In a model avalanche region with a uniform field, electrons enter at $x=0$ and drift right. Each makes $\alpha$ new electron–hole pairs per unit path; each hole drifts left and makes $\beta$. No holes enter from outside, no carriers are lost, and the steady total current is the same at every $x$. A pair born at a given place has the same mean number of descendants whichever carrier made it. The gain is the total current divided by the injected current.

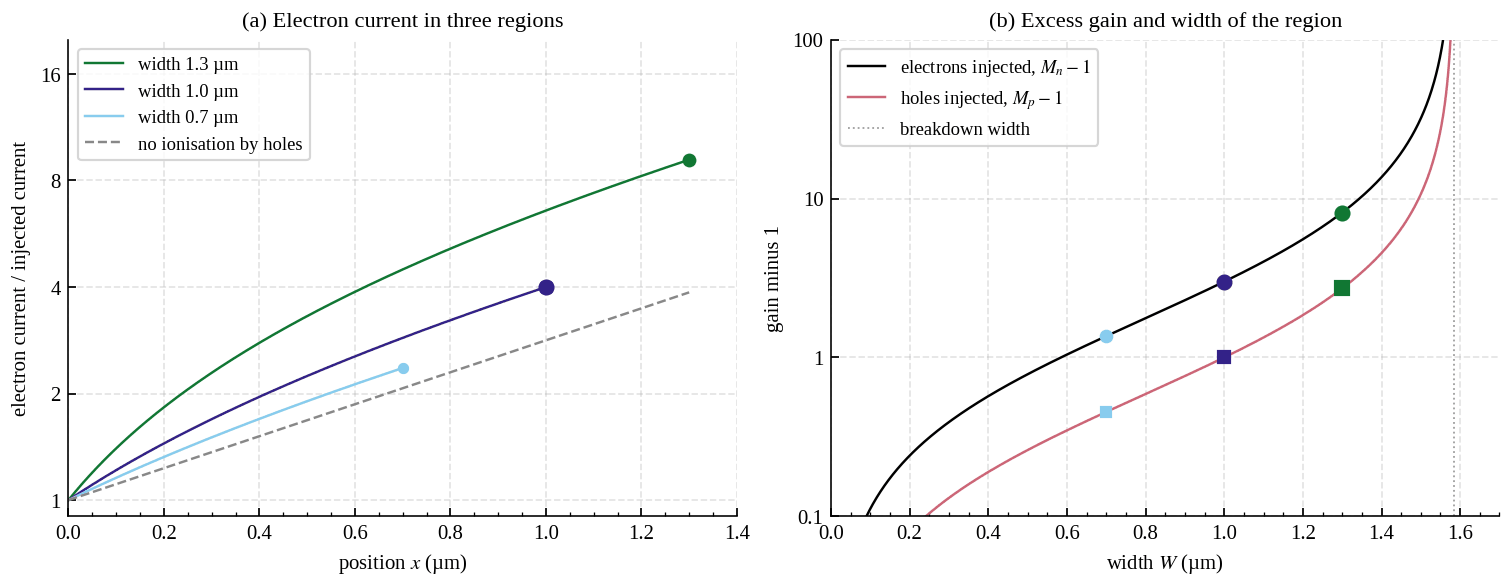

**Exercise.** A fourth region, 1.5 µm wide, has the same field and electron injection. Before drawing its curve in panel (a), find its logarithmic slope, $d\ln J_n/dx$, at both ends, where $J_n$ is the electron current. At what height does the curve finish?

**Solution.** With $J_p$ as the hole current, both carriers feed the electron current:

$$\frac{dJ_n}{dx}=\alpha J_n+\beta J_p \quad\Rightarrow\quad \frac{d\ln J_n}{dx}=\alpha+\beta\,\frac{J_p}{J_n}.$$

*Coefficients.* The dashed line has $\beta=0$, so its slope is $\alpha$. It reaches about 2.8 at 1.0 µm, giving $\alpha\approx\ln 2.8/1.0=1.03$ µm⁻¹.

In panel (b), the vertical gap between the curves is constant. Since families don't depend on the parent carrier, the excess gains differ only by the factor $\beta/\alpha$. The dark blue markers give $1/3$, so $\beta\approx0.34$ µm⁻¹.

*Right end.* No holes enter here, so $J_p=0$ and the slope is $\alpha\approx1.0$ µm⁻¹. The three drawn curves also finish parallel to the dashed line.

*Left end.* Here $J_n$ equals the injected current, so $J_p/J_n=M_n-1$. At 1.5 µm, the black curve lies about half a decade above 10, at roughly 32:

$$1.03+0.34\times32\approx12\ \text{µm}^{-1}.$$

The curve finishes at $M_n\approx33$, above the top of panel (a). It starts about twelve times as steeply as it ends. As the width approaches the dotted line, returning holes make the starting slope grow without limit, while the final slope stays at $\alpha$.